CORRELATED SAMPLING OF ENERGY DIFFERENCES AND THE LOSS OF EFFECTIVE SAMPLES

A force on a nucleus can be estimated as an energy difference divided by a small displacement h. This text derives the statistical error of that quotient in variational Monte Carlo, first for two independent runs and then for one run reused through weights. It then derives how many effective samples the weights leave. The worked case is a model of the carbon 1s cores in a graphene channel.

1. Premises and conventions

Atomic units are used: energies in hartree, lengths in bohr. R denotes all electron positions, and λ is the displacement of a nucleus along x. The trial function Ψ_λ(R) is real and normalizable. Its local energy is E_λ(R) = (H_λ Ψ_λ)/Ψ_λ, and E(λ) is the mean of E_λ over the density proportional to Ψ_λ².

Brackets ⟨...⟩ denote the mean over the density proportional to Ψ_0². Further definitions are

w = Ψ_h²/Ψ_0², g = ∂ln Ψ_λ/∂λ at λ = 0, σ² = ⟨(E_0 − E(0))²⟩.

The premises are:
(a) The N samples of a run are independent, and N is large.
(b) The second moments used below are finite, and the variance of E_h over Ψ_h² tends to σ² as h → 0.
(c) The quotient A/h defined in section 3 converges in mean square to its derivative as h → 0, and ⟨w⟩ may be differentiated under the average.

2. Two independent runs

One run samples Ψ_0², the other Ψ_h², with N samples each. Variances of independent means add, and division by h divides the variance by h². By premise (b),

N Var(ΔE/h) → 2σ²/h² to leading order as h → 0. (1)

3. One run with weights

Now all N samples come from Ψ_0². Since Ψ_h² = w Ψ_0², the energy at the displaced geometry is E(h) = ⟨w E_h⟩/⟨w⟩. The estimator of the slope is

D = (1/h) [ Σ w E_h / Σ w − (1/N) Σ E_0 ].

Subtract the true slope (E(h) − E(0))/h. The error is

(1/h) [ Σ w (E_h − E(h)) / Σ w − (1/N) Σ (E_0 − E(0)) ].

For large N, Σ w/N tends to ⟨w⟩. By Slutsky's theorem, replacing Σ w by N⟨w⟩ leaves the limiting distribution of √N times the error unchanged. The error then becomes the mean of A/h over the samples, with

A = (w/⟨w⟩)(E_h − E(h)) − (E_0 − E(0)).

Both terms of A have mean zero. The asymptotic variance is therefore

N Var(D) = ⟨A²⟩/h². (2)

At h = 0 we have w = 1 and A = 0. The derivative of w is 2g, so the derivative of w/⟨w⟩ is 2(g − ⟨g⟩). The product rule gives A/h → B, where

B = E_L′ − E′ + 2(g − ⟨g⟩)(E_0 − E(0)). (3)

Here E_L′ is the derivative of E_λ(R) at fixed R, and E′ is the derivative of E(λ), both at λ = 0. Premise (c) then yields

N Var(D) → ⟨B²⟩ as h → 0. (4)

The right side does not contain h. The fluctuations common to both geometries cancel before the division by h, whereas in (1) they do not.

4. Effective number of samples

Let a quantity f have variance s_f² at each sample and be uncorrelated between samples, with the weights held fixed. The weighted mean Σ w f/Σ w then has variance s_f² Σ w²/(Σ w)². This equals s_f²/N_eff with

N_eff = (Σ w)²/Σ w², and N_eff/N → ⟨w⟩²/⟨w²⟩ for large N. (5)

Assume that ln w is normally distributed with mean m and variance s². Completing the square in the Gaussian integral gives ⟨w^k⟩ = exp(k m + k² s²/2). Hence

⟨w⟩²/⟨w²⟩ = exp(2m + s² − 2m − 2s²) = exp(−s²).

To first order in h, ln w = 2 h g, so s² = 4h² Var(g) and

N_eff = N exp(−4h² Var(g)). (6)

Let the perturbation be extensive: M units are displaced by the same h, and g is a sum of M uncorrelated terms of variance v each. Then Var(g) = M v and N_eff = N exp(−4 M h² v), an exponential decay with M. Keeping a fraction F of the samples requires h = √(ln(1/F)/(4 M v)), so the permitted displacement shrinks as 1/√M.

The exponential law also follows without the log-normal assumption if Ψ is a product over M independent, equal units. The moments of w are then products, and N_eff/N is the M-th power of the one-unit value ⟨w⟩²/⟨w²⟩. By the Cauchy–Schwarz inequality that value is below 1 unless w is constant.

5. Model of a carbon core

The model keeps two electrons and a fixed nucleus of charge Z. Valence electrons are left out. With r₁ and r₂ measured from the nucleus, the trial function is Ψ = exp(−Z r₁ − Z r₂), and it moves with the nucleus.

For each electron, −½∇² acting on exp(−Z r) gives the factor −Z²/2 + Z/r. The attraction −Z/r cancels the second term, so

E_L = −Z² + 1/r₁₂.

At fixed electron positions this does not depend on the nuclear position. Thus E_L′ = 0, E′ = 0 and the true energy difference is zero: any nonzero estimate is noise.

The logarithmic derivative is g = Z(cos θ₁ + cos θ₂), where θ₁ and θ₂ are the angles between the electron positions and the x axis. Its mean is zero. Each cosine has variance 1/3 and the electrons are independent, so Var(g) = 2Z²/3.

Premise (c) holds here. Moving the nucleus by h changes each distance by at most h, so |ln w| ≤ 4Zh and |w − 1|/h ≤ (exp(4Zh) − 1)/h. This bound stays finite as h → 0, and (E_L − E)² has a finite mean, as shown next. Dominated convergence then gives the limit.

Averages over the electron pair. Use scaled radii a = Z r₁ and b = Z r₂, the scaled separation u = Z r₁₂ and the cosine μ of the angle between the two position vectors. The radial density is 16 a² b² exp(−2a − 2b), and μ is uniform on (−1, 1). With L = ln((a + b)/|a − b|), averaging over μ at fixed radii gives

1/u → 1/max(a, b)
μ/u → min(a, b)/(3 max(a, b)²)
1/u² → L/(2ab)
μ/u² → [(a² + b²)L/(2ab) − 1]/(2ab).

The first two follow from the Legendre expansion of 1/u, the last two from direct integration with u² = a² + b² − 2abμ.

For the first two radial averages, take b as the smaller radius and double the result:

⟨1/u⟩ = 32 ∫₀^∞ b² e^(−4b) (b/2 + 1/4) db = 5/8
⟨μ/u⟩ = (16/3) ∫₀^∞ b³ e^(−4b) db = 1/8.

For the other two, set s = a + b and a − b = s z, so that da db = (s/2) ds dz and L = −ln|z|. With ∫₀^∞ s³ e^(−2s) ds = 3/8,

⟨1/u²⟩ = (3/8) ∫₋₁¹ (1 − z²)(−ln|z|) dz = (3/8)(16/9) = 2/3
⟨μ/u²⟩ = (3/8) ∫₋₁¹ (1 + z²)(−ln|z|) dz − 1/2 = (3/8)(20/9) − 1/2 = 1/3.

The local-energy variance is therefore

σ² = Z²(2/3 − 25/64) = 53 Z²/192. (7)

For the correlated run, (3) reduces to B = 2g(E_L − E). Averaging g² over all orientations of the electron pair at fixed μ gives 2Z²(1 + μ)/3. Hence

⟨B²⟩ = (8Z⁴/3) ⟨(1 + μ)(1/u − 5/8)²⟩.

Since ⟨μ⟩ = 0, the remaining average is 53/192 + 1/3 − (5/4)(1/8) = 29/64, and

⟨B²⟩ = 29 Z⁴/24. (8)

Dividing (1) by (8) gives the variance ratio 53/(116 η²), with η = Zh.

Exact weights of the model. The displaced function has the same norm, so ⟨w⟩ = 1. Let q be ⟨w²⟩ for one electron. In lengths scaled by Z, let p be the distance to the displaced nucleus and t the distance to the original one. The volume element, integrated over the angle about the x axis, is (2π/η) p t dp dt, with |p − η| ≤ t ≤ p + η. Thus

q = (2/η) ∫₀^∞ p e^(−4p) [G(p + η) − G(|p − η|)] dp, G(t) = (2t − 1)e^(2t)/4.

The term with G(p + η) integrates to (1 + 2η)e^(2η)/16. The term with G(|p − η|) gives e^(−4η)/16 from p > η, and [(6η − 5)e^(2η) + (24η + 5)e^(−4η)]/432 from p < η. Collecting terms,

q = [(4 + 6η)e^(2η) − (4 + 3η)e^(−4η)]/(27η). (9)

Expansion gives q = 1 + 4η²/3 plus higher orders. For M displaced cores, taken as a product of independent two-electron factors,

N_eff/N = q^(−2M), (10)

while the log-normal formula (6) gives exp(−8Mη²/3). The two exponents agree to order η².

6. Numerical illustration

Take carbon, Z = 6, a displacement h = 0.005 bohr and N = 10⁶ samples per run. Then η = 0.0300.

Error of the slope for one core:
Independent runs, from (1) and (7): N Var = 7.95 × 10⁵ (hartree/bohr)², standard error 0.892 hartree/bohr, or 45.8 eV/Å.
Correlated run, with the h → 0 constant (8): N Var = 1566 (hartree/bohr)², standard error 0.0396 hartree/bohr, or 2.03 eV/Å.

The variance ratio is 508. Independent runs need that many times more samples per run for the same error bar.

Fraction N_eff/N when M cores are displaced together:
M = 1: product formula (10) 0.9976, log-normal formula (6) 0.9976
M = 100: product 0.7867, log-normal 0.7866
M = 1000: product 0.09081, log-normal 0.09072

By (10), the fraction falls to 1/e at M = 417 cores. For M = 1000, the log-normal formula requires h = 0.00269 bohr to retain half of the samples. If one core of the M moves and the others stay fixed, their factors of w equal 1 and the M = 1 line applies.

N_eff/N from the product formula (10) is plotted against the displacement h for carbon, Z = 6, with M = 1, 100 and 1000 cores displaced together. At the marked h = 0.005 bohr the curve for one core is still close to 1, while the curve for 1000 cores has fallen to 0.091. The more cores move together, the smaller the displacement at which the fraction drops.

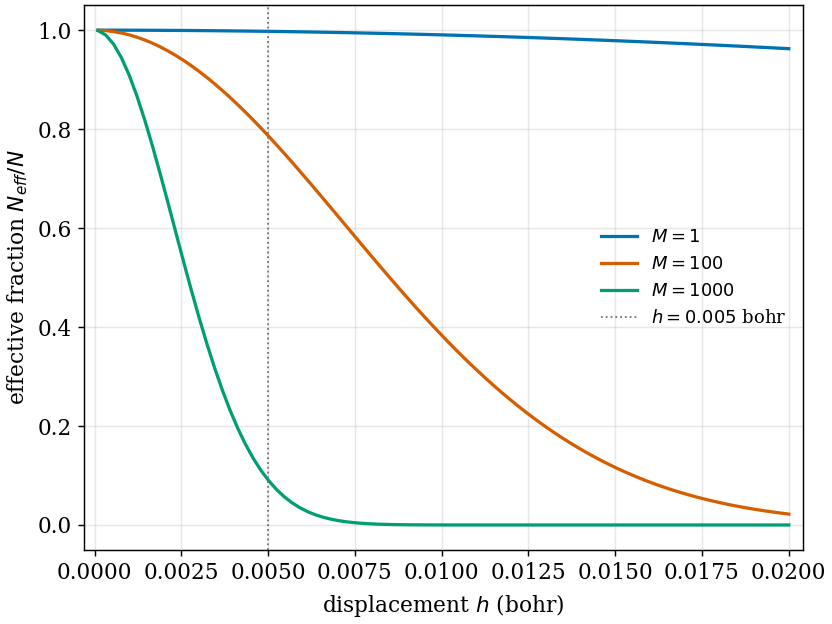

Within this model, a displacement that leaves nearly all samples effective for one core leaves 9.08 × 10⁴ effective samples out of 10⁶ when 1000 cores move together.